\section{Transport length of hydrogen radicals in a tube}

\subsection{Model and result}

A straight circular tube of radius $a$ occupies $z>0$ and is filled with molecular hydrogen at rest, at uniform pressure $p$ and temperature $T$. At $z=0$ it opens into a reservoir that holds the number density of hydrogen atoms (radicals) at the value $n_0$ over the whole entrance plane. The tube is infinitely long and the state is steady. The atoms are taken to be so dilute that they do not alter the buffer gas, and they are neither produced nor consumed in the volume. They move through the buffer with a constant diffusion coefficient $D$.

An atom that strikes the wall is removed with probability $g$. This recombination probability counts every surface process that consumes the atom, and it is taken to be independent of the density, of the velocity and of the earlier history of the atom. An atom that is not removed returns to the gas at once. The wall has the temperature of the gas.

In equilibrium each velocity component $v$ of an atom of mass $m$ has the Maxwell distribution $\varphi(v)$. The thermal speed $u$ is defined as the mean of the magnitude of the velocity:
\begin{equation}
\varphi(v)=\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT},
\qquad
u=\sqrt{\frac{8k_BT}{\pi m}} .
\label{eq:maxwell}
\end{equation}
At density $n$ the number of atoms that cross unit area per unit time from one side is then
\begin{equation}
n\int_0^\infty v\,\varphi(v)\,dv=\frac{nu}{4}.
\label{eq:flux}
\end{equation}
We define a transport mean free path $\ell$ and a dimensionless wall activity $\beta$ by
\begin{equation}
\ell=\frac{3D}{u},
\qquad
\beta=\frac{gua}{4D}=\frac{3ga}{4\ell}.
\label{eq:beta}
\end{equation}
The result to be derived is that, for $\ell\ll a$ and $\beta\ll1$, the density averaged over the cross-section decays to leading order as
\begin{equation}
\bar n(z)=n_0\,e^{-z/L},
\qquad
L=\sqrt{\frac{2aD}{gu}}=\frac{a}{\sqrt{2\beta}} .
\label{eq:result}
\end{equation}
The two inequalities imply $g\ll\beta\ll1$ and $L\gg a$. The first derivation solves a boundary-value problem for the density field. The second follows single atoms and averages their chance of survival over their paths.

\subsection{First derivation: modes of the diffusion equation}

\subsubsection*{Field equation and wall condition}

Let $r$ be the distance from the axis. With Fick's law for the flux density, $-D\nabla n$, conservation of atoms in the steady, axially symmetric state reads
\begin{equation}
\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2n}{\partial z^2}=0 .
\label{eq:laplace}
\end{equation}
The solution must be regular on the axis, equal $n_0$ at $z=0$ and vanish as $z\to\infty$.

The condition at $r=a$ has to connect the density with the net outward flux density $q=-D\,\partial n/\partial r$. We take the distribution of the radial velocity $v$ next to the wall, counted positive outward, to be a Maxwellian with a correction linear in $v$. Its zeroth and first moments are $n$ and $q$, which fixes it as
\begin{equation}
f(v)=\varphi(v)\left(n+\frac{mqv}{k_BT}\right).
\label{eq:closure}
\end{equation}
The integral of $v^2\varphi$ over either half of the velocity axis is $k_BT/2m$. With Eq.~\eqref{eq:flux}, the flux densities toward the wall and away from it are therefore
\begin{equation}
\Gamma_+=\frac{nu}{4}+\frac q2,
\qquad
\Gamma_-=\frac{nu}{4}-\frac q2 .
\end{equation}
The wall returns the fraction $1-g$ of what arrives, so $q=\Gamma_+-\Gamma_-=g\Gamma_+$. Solving for $q$ gives $q=gun/[4(1-g/2)]$, or
\begin{equation}
-a\,\frac{\partial n}{\partial r}=b\,n\quad\text{at } r=a,
\qquad
b=\frac{\beta}{1-g/2}.
\label{eq:robin}
\end{equation}

\subsubsection*{Separation of variables}

Insert $n=R(r)Z(z)$ into Eq.~\eqref{eq:laplace} and call the separation constant $x^2/a^2$, so that $Z''=(x^2/a^2)Z$ and $(rR')'=-(x^2/a^2)\,rR$. Multiplying the radial equation by $R$, integrating by parts and using Eq.~\eqref{eq:robin} gives
\begin{equation}
\frac{x^2}{a^2}\int_0^a R^2\,r\,dr=\int_0^a R'^2\,r\,dr+b\,R(a)^2 .
\end{equation}
For $b>0$ the right side is positive, so $x$ is real and can be taken positive. The regular, decaying solutions are $J_0(xr/a)\,e^{-xz/a}$, where $J_0$ and $J_1$ denote Bessel functions of the first kind. Since $J_0'=-J_1$, the wall condition becomes
\begin{equation}
\Phi(x)\equiv\frac{xJ_1(x)}{J_0(x)}=b .
\label{eq:eigen}
\end{equation}

Let $\xi_1<\xi_2<\dots$ be the positive zeros of $J_0$, with $\xi_1=2.405$. The logarithmic derivative of the product formula $J_0(x)=\prod_k(1-x^2/\xi_k^2)$ yields
\begin{equation}
\Phi(x)=\sum_{k=1}^\infty\frac{2x^2}{\xi_k^2-x^2}.
\label{eq:poles}
\end{equation}
Every term increases with $x$ away from its pole. Hence $\Phi$ rises from $0$ to $+\infty$ on $0<x<\xi_1$, and from $-\infty$ to $+\infty$ between neighbouring poles. Equation~\eqref{eq:eigen} has one root in each of these intervals, and we number the roots $x_1<x_2<\dots$. The smallest obeys $x_1<\xi_1$. The next lies above the point where $\Phi$ passes through zero, which is the first positive zero of $J_1$, $\eta=3.832$. The slowest mode thus has the decay length $L_1=a/x_1>a/\xi_1$, while all other modes decay over lengths shorter than $a/\eta$, whatever the value of $b$.

\subsubsection*{The slowest mode}

Dividing the power series of $xJ_1$ by that of $J_0$ gives
\begin{equation}
\Phi(x)=\frac{x^2}{2}+\frac{x^4}{16}+\frac{x^6}{96}+O(x^8).
\label{eq:series}
\end{equation}
Put $x_1^2=2b+c_2b^2+c_3b^3+\dots$ into $\Phi=b$. The terms in $b^2$ require $c_2/2+1/4=0$, and those in $b^3$ require $c_3/2+c_2/4+1/12=0$. Thus $c_2=-1/2$, $c_3=1/12$ and
\begin{equation}
x_1^2=2b\left(1-\frac b4+\frac{b^2}{24}+O(b^3)\right).
\label{eq:root}
\end{equation}
By Eqs.~\eqref{eq:result} and \eqref{eq:robin}, $a^2/2b=L^2(1-g/2)$. Taking the inverse square root of Eq.~\eqref{eq:root} and using $g<\beta$, we obtain
\begin{equation}
L_1=\sqrt{\frac{2aD}{gu}}\left(1+\frac\beta8-\frac g4+O(\beta^2)\right).
\label{eq:L1}
\end{equation}
The leading term is the length $L$ of Eq.~\eqref{eq:result}. In this mode the ratio of the density at the wall to the mean density is $x_1J_0(x_1)/2J_1(x_1)=x_1^2/2b=1-b/4+O(b^2)$. The term $\beta/8$ therefore expresses the depletion of atoms next to the wall, which lowers the loss rate and lengthens the decay.

The difference between $L_1$ and $L$ can also be bounded without an expansion. Comparison of Eqs.~\eqref{eq:poles} and \eqref{eq:series} at small $x$ shows that $\sum_k\xi_k^{-2}=1/4$. For $0<x<\xi_1$ each denominator in Eq.~\eqref{eq:poles} lies between $\xi_k^2(1-x^2/\xi_1^2)$ and $\xi_k^2$, so that
\begin{equation}
\frac{x_1^2}{2}<b<\frac{x_1^2/2}{1-x_1^2/\xi_1^2}.
\end{equation}
Solved for $1/x_1^2$, these inequalities read $1/2b<1/x_1^2<1/2b+1/\xi_1^2$. Multiplication by $a^2/L^2=2\beta$ gives
\begin{equation}
1-\frac g2<\frac{L_1^2}{L^2}<1-\frac g2+\frac{2\beta}{\xi_1^2}.
\label{eq:bounds}
\end{equation}

\subsubsection*{Weight of the slowest mode}

It remains to show that the entrance condition feeds this mode. By the Sturm--Liouville theorem the functions $J_0(x_k\rho)$, with $\rho=r/a$, are orthogonal and complete on $0<\rho<1$ with weight $\rho$. The integrals needed to expand a constant are
\begin{equation}
\int_0^1J_0(x_k\rho)\,\rho\,d\rho=\frac{J_1(x_k)}{x_k},
\qquad
\int_0^1J_0^2(x_k\rho)\,\rho\,d\rho=\frac{J_0^2(x_k)+J_1^2(x_k)}{2}.
\end{equation}
The amplitude of mode $k$ is $n_0$ times the first integral divided by the second, and the mean of $J_0(x_k\rho)$ over the cross-section is twice the first. Eliminating $J_1(x_k)$ by Eq.~\eqref{eq:eigen}, we find
\begin{equation}
\bar n(z)=n_0\sum_{k=1}^\infty w_k\,e^{-x_kz/a},
\qquad
w_k=\frac{4b^2}{x_k^2\,(x_k^2+b^2)} .
\label{eq:modes}
\end{equation}
The weights are positive, and by Parseval's identity they add up to one. From Eq.~\eqref{eq:root}, $x_1^2(x_1^2+b^2)=4b^2[1+b^2/48+O(b^3)]$, so $w_1=1-b^2/48+O(b^3)$. All the other modes together obey
\begin{equation}
0<\frac{\bar n(z)}{n_0}-w_1e^{-z/L_1}\le(1-w_1)\,e^{-\eta z/a}.
\label{eq:rest}
\end{equation}
As $\beta\to0$ at fixed $z/L$, we have $w_1\to1$ and $L_1/L\to1$, and Eq.~\eqref{eq:result} follows.

\subsection{Second derivation: survival along random paths}

\subsubsection*{Density as a probability of survival}

Consider a reference tube that is the same in all respects except that its wall returns every atom. It is in equilibrium with the reservoir, so its density is $n_0$ everywhere and its velocities are Maxwellian. An atom in the actual tube moves like an atom in the reference tube up to the moment of its removal, and it survives $N$ wall impacts with probability $(1-g)^N$. The actual density is therefore
\begin{equation}
\bar n(z)=n_0\,\bigl\langle(1-g)^N\bigr\rangle_z ,
\label{eq:weight}
\end{equation}
where the average runs over the atoms found at $z$ in the reference tube and $N$ counts the impacts of each since it last left the reservoir.

We take the collisions with the gas and with the reference wall to obey detailed balance. The equilibrium paths traced backward in time then have the same statistics as those traced forward. Consequently $\bar n(z)/n_0$ is the probability that an atom started at $z$, with equilibrium velocity and transverse position, reaches the entrance before it is removed. This probability is built from the survival over a given time and from the distribution of the time needed to reach the entrance.

\subsubsection*{Lifetime}

A section of the reference tube of unit length holds $\pi a^2n_0$ atoms. By Eq.~\eqref{eq:flux} its wall receives $2\pi a\,n_0u/4$ impacts per unit time. The mean impact rate per atom is the quotient,
\begin{equation}
\nu=\frac{2\pi a\,n_0u/4}{\pi a^2n_0}=\frac{u}{2a}.
\label{eq:nu}
\end{equation}
This equilibrium average does not contain $D$. It does not imply that successive impacts are independent, because an atom that has just left the wall can be scattered back to it by the gas.

To deal with these correlations we introduce the mixing time $t_m=a^2/4D$, at which the mean square transverse displacement $4Dt$ of a free random walk reaches $a^2$. The mean number of impacts in this time is $\nu t_m=3a/8\ell\gg1$. Our premise is that the transverse motion loses its memory within a time of order $t_m$. Specifically, the numbers of impacts $N_\Delta$ in successive intervals of length $\Delta\gg t_m$ are taken as independent, with $\langle N_\Delta^2\rangle$ of the order of $\langle N_\Delta\rangle^2=(\nu\Delta)^2$.

For any whole number $N\ge0$ and $0\le g\le1$, Taylor's theorem gives
\begin{equation}
1-gN\le(1-g)^N\le1-gN+\tfrac12g^2N(N-1).
\end{equation}
On averaging, the probability of surviving one interval is $1-g\nu\Delta+O[(g\nu\Delta)^2]$. The probability $S(t)$ of surviving $t/\Delta$ independent intervals is the product of such factors, so $\ln S=-g\nu t\,[1+O(g\nu\Delta)]$. If $g\nu\Delta\ll1$, then
\begin{equation}
S(t)=e^{-t/\tau},
\qquad
\tau=\frac{1}{g\nu}=\frac{2a}{gu}.
\label{eq:tau}
\end{equation}
An interval with $t_m\ll\Delta\ll\tau$ exists provided that
\begin{equation}
\frac{t_m}{\tau}=\frac{gua}{8D}=\frac\beta2\ll1 .
\label{eq:window}
\end{equation}
For instance, $\Delta=\sqrt{t_m\tau}$ makes both $t_m/\Delta$ and $\Delta/\tau$ equal to $\sqrt{\beta/2}$. For times shorter than $\Delta$, both the survival probability and $e^{-t/\tau}$ differ from one by at most $\Delta/\tau$, so Eq.~\eqref{eq:tau} may be used from $t=0$.

\subsubsection*{Time to reach the entrance}

The axial displacement $y$ in a time $t$ is the time integral of the axial velocity. With the equilibrium autocorrelation function $C(s)=\langle v_z(0)v_z(s)\rangle$, its variance is
\begin{equation}
\langle y^2\rangle=2\int_0^t(t-s)\,C(s)\,ds\simeq2Dt,
\qquad
D=\int_0^\infty C(s)\,ds .
\end{equation}
The second equation is the Green--Kubo relation, and the form $2Dt$ applies for $t$ long compared with the correlation time $t_v=D/C(0)=mD/k_BT$. An atom makes on average $\nu t_v=4\ell/(3\pi a)\ll1$ wall impacts per correlation time. We accordingly take $C$ to be that of the unbounded gas and the axial motion to be independent of the count of impacts.

Since $t_v/\tau=4g\ell/(3\pi a)\ll1$, the displacement during a lifetime is a sum of many short steps. By the central limit theorem for steps of finite variance and short memory, the axial motion on this time scale is Brownian, with the Gaussian distribution
\begin{equation}
G(y,t)=\frac{e^{-y^2/4Dt}}{\sqrt{4\pi Dt}} .
\end{equation}
A path that has touched the entrance plane is afterwards equally likely to be found on either side of it, if it is continued freely. The probability of having touched the plane by time $t$, starting from $z$, is thus twice the probability of lying beyond it, namely $2\int_z^\infty G\,dy=\operatorname{erfc}(z/\sqrt{4Dt})$. Its time derivative is the distribution of the time of first arrival,
\begin{equation}
F(z,t)=\frac{z}{\sqrt{4\pi Dt^3}}\,e^{-z^2/4Dt}.
\label{eq:first}
\end{equation}

\subsubsection*{Average over arrival times}

Because the axial motion and the count of impacts are independent, Eq.~\eqref{eq:weight} becomes
\begin{equation}
\frac{\bar n(z)}{n_0}=\int_0^\infty F(z,t)\,e^{-t/\tau}\,dt .
\end{equation}
Substitute $s=z/\sqrt{4Dt}$ and write $c=z/(2\sqrt{D\tau})$. Then $F\,|dt|=(2/\sqrt\pi)\,e^{-s^2}ds$ and $t/\tau=c^2/s^2$, so that
\begin{equation}
\frac{\bar n(z)}{n_0}=\frac{2}{\sqrt\pi}\,K(c),
\qquad
K(c)=\int_0^\infty e^{-s^2-c^2/s^2}\,ds .
\end{equation}
For $c>0$, differentiation under the integral sign followed by the change of variable $s\to c/s$ gives
\begin{equation}
K'(c)=-2\int_0^\infty\frac{c}{s^2}\,e^{-s^2-c^2/s^2}\,ds=-2K(c).
\end{equation}
The function $K$ is continuous at $c=0$, where it equals $\sqrt\pi/2$. Hence $K=(\sqrt\pi/2)\,e^{-2c}$, and with Eq.~\eqref{eq:tau}
\begin{equation}
\bar n(z)=n_0\,e^{-z/\sqrt{D\tau}},
\qquad
\sqrt{D\tau}=\sqrt{\frac{2aD}{gu}} ,
\label{eq:second}
\end{equation}
which is Eq.~\eqref{eq:result}. The transport length is the diffusion length belonging to a lifetime in which an atom makes on average $\nu\tau=1/g$ wall impacts.

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes use a steady, isothermal buffer gas at rest, dilute atoms with constant $D$, no volume reactions, a loss probability per impact that is independent of the density, and an infinitely long tube fed uniformly at its entrance. Both require $\ell\ll a$. Both use the equilibrium flux of Eq.~\eqref{eq:flux}, which is why $u$ in Eq.~\eqref{eq:result} is the mean speed. Neither uses a result of the other.

\paragraph{The mode expansion.}
The first route assumes that Fick's law holds up to the wall and that the velocity distribution there has the form of Eq.~\eqref{eq:closure}. The factor $1-g/2$ in Eq.~\eqref{eq:robin}, and with it the term $-g/4$ in Eq.~\eqref{eq:L1}, rests on that form. Separation of variables uses the circular cross-section and a uniform $g$. The condition $\beta\ll1$ is not needed for Eqs.~\eqref{eq:eigen}, \eqref{eq:bounds} and \eqref{eq:modes}; it enters when the root and its weight are expanded.

Within its premises this route therefore supplies the error of Eq.~\eqref{eq:result}. By Eq.~\eqref{eq:L1}, the slowest mode exceeds $n_0e^{-z/L}$ by a factor whose logarithm is $(z/L)(\beta/8-g/4)$ to first order in $\beta$. A small relative error in the density, as distinct from the decay length, requires $\beta z/8L\ll1$ as well.

\paragraph{The path average.}
The second route uses no field equation and no boundary condition at the wall. It assumes detailed balance, Brownian axial motion independent of the impacts, and loss of transverse memory within a time of order $t_m$. Here $\beta\ll1$ is needed from the start, through Eq.~\eqref{eq:window}: an atom must sample the cross-section many times before it is removed. The route gives the leading term and leaves the coefficient of the correction undetermined.

In return, the shape of the tube enters through Eq.~\eqref{eq:nu} and the mixing time alone. For a uniform duct of cross-sectional area $A$ and perimeter $P$, the impact rate is $\nu=\frac{u}{4}\frac{P}{A}$, and
\begin{equation}
L=2\sqrt{\frac{AD}{guP}},
\end{equation}
provided the mixing time of that cross-section is short compared with the lifetime. The equilibrium flux is also the same on every element of the wall. Let a fraction $\theta$ of the area have the probability $g_t$ and the rest $g_s$, in finely mixed patches much smaller than $a$, with $\beta\ll1$ for each kind. The mean loss in an interval $\Delta$ is then $g\nu\Delta$ with
\begin{equation}
g=(1-\theta)\,g_s+\theta\,g_t ,
\label{eq:mix}
\end{equation}
and Eq.~\eqref{eq:second} holds with this mean.

\subsection{A model of a tin-contaminated steel tube}

Take $a=1$~cm, $p=100$~Pa, $T=300$~K and $m=1.008$~amu. At this temperature the product $Dp$ is assumed to have the constant value $20$~Pa\,m$^2$/s. The wall is assigned the assumed probabilities $g_s=0.005$ for bare steel and $g_t=0.001$ for tin-covered patches, at a fixed coverage $\theta$. These values and their order are parameters of a model, and the results below belong to that model and not to the materials.

The inputs give $D=0.200$~m$^2$/s, $u=2.51$~km/s and $\ell=0.239$~mm, so $\ell/a=0.0239$. The mixing time is $0.125$~ms, against a lifetime of $1.59$~ms for the bare wall and $7.97$~ms for the covered one. Table~\ref{tab:lengths} compares $L$ with $L_1=a/x_1$, found by solving Eq.~\eqref{eq:eigen} for a uniform wall with the mean probability of Eq.~\eqref{eq:mix}. Its last row is a uniform wall with an assumed $g=0.1$, for which $\beta>1$.

\begin{table}[ht]
\centering
\caption{Decay lengths in the model tube.}
\label{tab:lengths}
\begin{tabular}{lccccc}
\hline
Wall & $g$ & $\beta$ & $L$ (cm) & $L_1$ (cm) & $L_1/L-1$ (\%)\\
\hline
$\theta=0$ & $0.005$ & $0.157$ & $1.79$ & $1.82$ & $1.8$\\
$\theta=1/2$ & $0.003$ & $0.0941$ & $2.30$ & $2.33$ & $1.1$\\
$\theta=1$ & $0.001$ & $0.0314$ & $3.99$ & $4.01$ & $0.37$\\
uniform & $0.1$ & $3.14$ & $0.399$ & $0.546$ & $37$\\
\hline
\end{tabular}
\end{table}

In the first three rows the two lengths agree within 2 percent. In the last row Eq.~\eqref{eq:window} is violated, and $L$ falls below $a/\xi_1=0.416$~cm, the lower bound that the mode expansion sets on $L_1$ for any wall.

How active can the wall be before $L$ ceases to describe the decay? The figure shows $L$ and $L_1$ against $g$ for a uniform wall, at fixed $a=1$~cm, $p=100$~Pa and $T=300$~K. The two lengths fall together as $g^{-1/2}$ while $\beta\ll1$ and separate around $\beta=1$, reached at $g=0.0319$, beyond which $L$ keeps falling while $L_1$ levels off toward $a/\xi_1$, a length set by the radius alone.

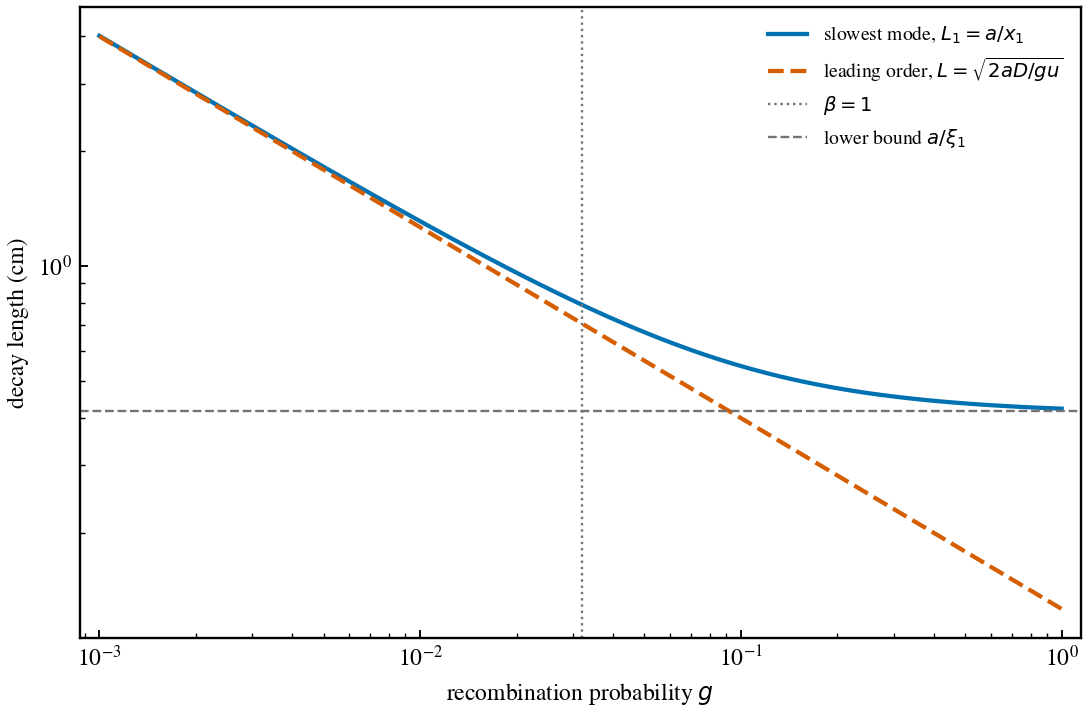

At $z=10$~cm, Eq.~\eqref{eq:result} gives a density of $0.369$ percent of $n_0$ for the bare wall and $8.17$ percent for the covered wall. The slowest mode of Eq.~\eqref{eq:modes} gives $0.408$ and $8.24$ percent, respectively.

With $Dp$ and $g$ constant, $L$ varies as $\sqrt{a/p}$ and $\beta$ as $ap$. The premises $\ell\ll a$ and $\beta\ll1$ then confine the pressure to the range
\begin{equation}
\frac{3}{ua}(Dp)\ll p\ll\frac{4}{gua}(Dp),
\end{equation}
whose limits for the bare model wall are $2.39$~Pa and $637$~Pa.